# Margin notes on Brody–Flemings segregation in tin dendrites

$$C_L=C_0\left[1-(1-2ak)f_s\right]^{\frac{k-1}{1-2ak}},\qquad a=\frac{D_s t_f}{h^2}\tag{1}$$

**Conventions.** The cell runs from the centre of a dendrite arm, $x=0$, to the midplane between two arms, $x=h$, so $h$ is half the arm spacing. Solid fills $0\le x<x_s(t)$, and $f_s=x_s/h$. Compositions $C$ are mass fractions of the solute. Solid and liquid have the same constant density, the liquid is uniform at $C_L$, and no solute crosses $x=0$ or $x=h$. At the interface the solid has composition $kC_L$ with constant $0<k<1$. The solid diffusivity $D_s$ is constant, freezing takes the time $t_f$, and $C_L=C_0$ at $f_s=0$. A dot means $d/dt$.

## Beside the solute balance: where does back-diffusion enter?

**Problem 1.** Derive the balance that links $\dot C_L$, $\dot x_s$ and the gradient $G=\partial C_s/\partial x$ on the solid side of the interface.

**Solution.** The cell keeps its solute:

$$\int_0^{x_s}C_s\,dx+(h-x_s)C_L=hC_0 .$$

The upper limit of the integral moves, so its derivative has two parts:

$$\frac{d}{dt}\int_0^{x_s}C_s\,dx=kC_L\dot x_s+\int_0^{x_s}D_s\frac{\partial^2C_s}{\partial x^2}\,dx=kC_L\dot x_s+D_sG .\tag{2}$$

The first part is solute built in by growth. The second is solute that diffuses from the interface into the solid. Adding the derivative of the liquid term and setting the sum to zero gives

$$(1-k)C_L\dot x_s=(h-x_s)\dot C_L+D_sG .\tag{3}$$

Growth rejects the solute on the left. The liquid takes up one share, and the solid takes back the other.

## Beside $2a$: two premises in one factor

**Problem 2.** Turn (3) into an equation for $C_L(f_s)$, and name what is approximated.

**Solution.** Following the interface, the chain rule gives

$$\frac{d(kC_L)}{dx_s}=G+\frac{1}{\dot x_s}\left.\frac{\partial C_s}{\partial t}\right|_{x_s}.$$

The Brody–Flemings closure drops the last term:

$$G\approx\frac{k}{h}\frac{dC_L}{df_s}.\tag{4}$$

The second premise is parabolic growth, $x_s=h\sqrt{t/t_f}$. It gives $\dot x_s=h/(2t_ff_s)$. Dividing (3) by $\dot x_s$ then yields

$$(1-k)C_L=\left[1-f_s+2akf_s\right]\frac{dC_L}{df_s}.\tag{5}$$

In $2ak$ the factor two comes from the growth law, and the factor $k$ comes from writing the solid gradient in terms of the liquid composition.

## Beside the exponent: integration and limits

**Problem 3.** Integrate (5) and examine $a=0$, $a=1/2$ and $2ak=1$.

**Solution.** Separation of variables gives

$$\ln\frac{C_L}{C_0}=\int_0^{f_s}\frac{(1-k)\,du}{1-(1-2ak)u}=\frac{k-1}{1-2ak}\ln\left[1-(1-2ak)f_s\right],$$

which is (1).

- For $a=0$ it becomes the Scheil law, $C_L=C_0(1-f_s)^{k-1}$.
- For $a=1/2$ the exponent is $-1$, and $C_L=C_0/[1-(1-k)f_s]$. This is the lever rule, since a uniform solid obeys $f_skC_L+(1-f_s)C_L=C_0$.
- For $2ak\to1$ the singularity is removable, and $C_L\to C_0e^{(1-k)f_s}$.

For $a>0$ the liquid composition stays finite up to the end of freezing:

$$C_L(1)=C_0(2ak)^{\frac{k-1}{1-2ak}}.\tag{6}$$

## Beside "formally": why $a=1/2$ is no physical threshold

**Problem 4.** A uniform solid calls for unlimited diffusion, yet (1) reaches the lever rule at a finite $a$. Trace this to closure (4), and find a correction from a solid profile that obeys the diffusion equation.

**Solution.** Take, with constants $A>0$ and $B$,

$$C_s=A(x^2+2D_st)+B .$$

It satisfies $\partial C_s/\partial t=D_s\,\partial^2C_s/\partial x^2$ and has no flux at $x=0$. Parabolic growth gives $D_st=ax_s^2$, so the interface composition is $A(1+2a)x_s^2+B$. Compare the two slopes:

- true gradient: $G=2Ax_s$;
- closure (4): $(1+2a)\,2Ax_s$.

For this profile the closure is too steep by the factor $1+2a$. Dividing the gradient in (4) by this factor at every stage is a new closure, taken over from the quadratic profile. It replaces $2a$ in (5) by

$$\beta=\frac{2a}{1+2a},\qquad C_L=C_0\left[1-(1-\beta k)f_s\right]^{\frac{k-1}{1-\beta k}}.\tag{7}$$

Now $a=0$ gives the Scheil law, and the lever rule is reached for $a\to\infty$, where $\beta\to1$.

The uncorrected law also contradicts diffusion when $a>1/2$. By (5), a larger $a$ lowers $d\ln C_L/df_s$, so $C_L$ then falls below the lever value for $0<f_s\leq1$. For $0<f_s<1$ conservation makes the mean solid composition

$$\frac{C_0-(1-f_s)C_L}{f_s}>kC_L .$$

The mean would exceed the interface value. But the interface value rises with time and the arm centre passes no flux, so the maximum principle forbids any point of the solid to exceed it.

$a$ is varied along the horizontal axis at a fixed, assumed $k$ = 0.35, and the curves show the liquid composition at the end of freezing, $C_L(1)/C_0$, from (1) and (7). The uncorrected law crosses the lever value at $a=1/2$ and continues below it, while the corrected law approaches that value from above.

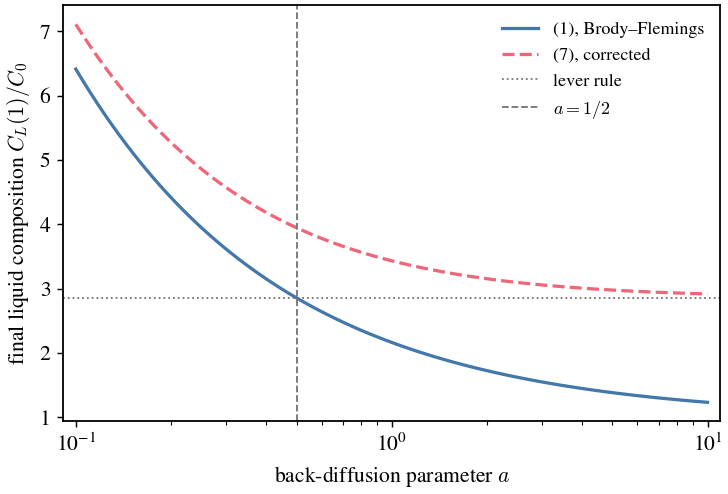

## Beside the plotted solid curve: the solute that seems to vanish

**Problem 5.** Show that for $0<a<1/2$ the curve $kC_L(f_s)$ from (1) is not the solid profile at the end of freezing, and find the share of solute it misses.

**Solution.** The curve records each layer's composition at the moment it froze. Integrate (2) over the whole freezing time, using (4) and $dt=2t_ff_s\,df_s$. At $f_s=1$ all the solute is in the solid, so

$$C_0=k\int_0^1C_L\,df_s+2ak\int_0^1f_s\frac{dC_L}{df_s}\,df_s .$$

Let $J=\int_0^1C_L\,df_s$. Integration by parts turns the last integral into $C_L(1)-J$, whence

$$kJ=\frac{C_0-2akC_L(1)}{1-2a}.$$

The share that entered by diffusion, and that the recorded curve misses, is

$$\phi=1-\frac{kJ}{C_0}=\frac{2a}{1-2a}\left[\frac{kC_L(1)}{C_0}-1\right].\tag{8}$$

It is positive, because $C_L$ rises with $f_s$. A final profile must have the mean $C_0$, and the recorded curve has the smaller mean $(1-\phi)C_0$.

## Beside the worked case: Bi in slowly cooled Sn-Ag-Cu-3Bi

**Problem 6.** A solder joint with 3 % Bi by mass cools at 0.02 K/s. Find the Bi content of the last liquid in a model tin dendrite, and the share of Bi that enters the solid by back-diffusion.

**Solution.** The model follows Bi alone. Ag and Cu have no separate balance, and the tin-rich solid fills the cell up to $f_s=1$. The parameters are assumed:

- freezing interval $\Delta T$ = 20 K;
- partition coefficient $k$ = 0.35;
- solid diffusivity $D_s$ = 2 × 10⁻¹³ m²/s;
- half-arm length $h$ = 30 µm.

The cooling rate fixes the freezing time, $t_f=\Delta T/|\dot T|$ = 1000 s. Parabolic growth remains a separate premise. Then

$$a=\frac{D_s\,\Delta T}{h^2|\dot T|}$$

equals 0.222, which is below $1/2$, and $\beta$ = 0.308. The liquid compositions, in mass percent Bi, are:

| $f_s$ | Scheil | (7), corrected | (1), Brody–Flemings | Lever rule |
|---|---|---|---|---|
| 0.5 | 4.71 | 4.61 | 4.58 | 4.44 |
| 0.9 | 13.4 | 9.80 | 9.00 | 7.23 |
| 1 | unbounded | 15.2 | 12.6 | 8.57 |

Each row falls from left to right, because $0<\beta<2a<1$ and a larger coefficient in (5) slows the enrichment.

By (1), the solid forms with 1.05 % Bi at the arm centre and with 4.40 % at the last interface. The corrected law (7) gives 5.32 % there. The difference between the last two values comes from the gradient closure alone, since all parameters are shared.

Equation (8) gives $\phi$ = 37.3 %. In the Brody–Flemings model this share of the Bi enters the solid by diffusion after the layers have frozen, and the curve $kC_L(f_s)$ leaves it out.

At fixed $h$ and $\Delta T$, $a$ varies as $1/|\dot T|$. Slower cooling therefore lowers the Bi content of the liquid at each $f_s>0$ in both (1) and (7).